# Reading shell composition from a slope

Electrons that do not repel each other fill exact hydrogen-like orbitals around a nucleus of charge $Z=18$. The curves need only the total density $\rho(r)$ and its slope $\rho'$; the points need the orbitals, since $\rho_s$ is the density of the s electrons.

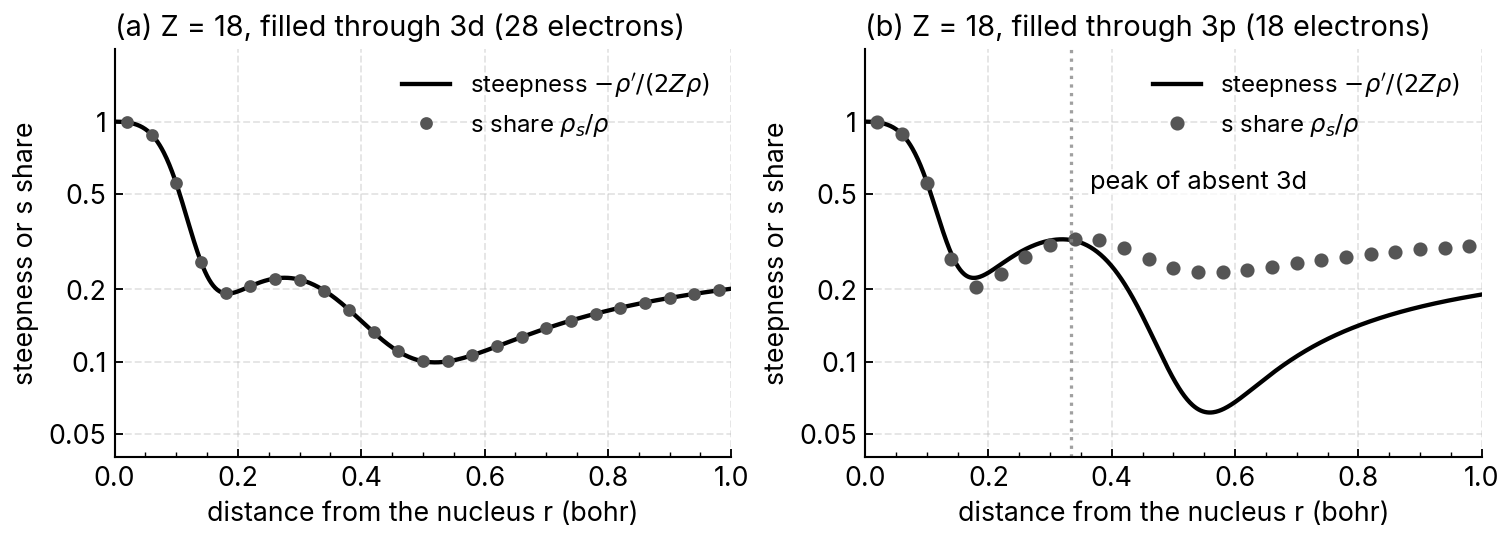

**1. What does the slope measure in (a)?**

The s share. Points and curve coincide, so $-\rho'=2Z\rho_s$. This holds when every occupied principal shell is full.

**2. Why do they cross at the dotted line in (b)?**

Removing the 3d density $\rho_d$ leaves $\rho_s$ unchanged, so curve minus points equals $\rho_d'/(2Z\rho)$, with $\rho$ now the density in (b). This vanishes where $\rho_d$ peaks.

**3. How much density do the 3d electrons add at the curve's minimum in (b)?**

Compare the points of both panels at that radius. With $\rho_s$ the same, the ratio of their heights is the factor by which 3d raises the density: it more than doubles.

**4. Can (b) alone confirm this?**

Yes. At $r\approx0.56$ bohr the gap is about $0.24-0.06=0.18$, so $-\rho_d'/\rho\approx36\times0.18\approx6.5$ per bohr. Since $\rho_d\propto r^4e^{-12r}$, $-\rho_d'/\rho_d=12-4/r\approx4.9$ per bohr. Hence $\rho_d/\rho\approx6.5/4.9\approx1.3$, a rise by a factor of 2.3.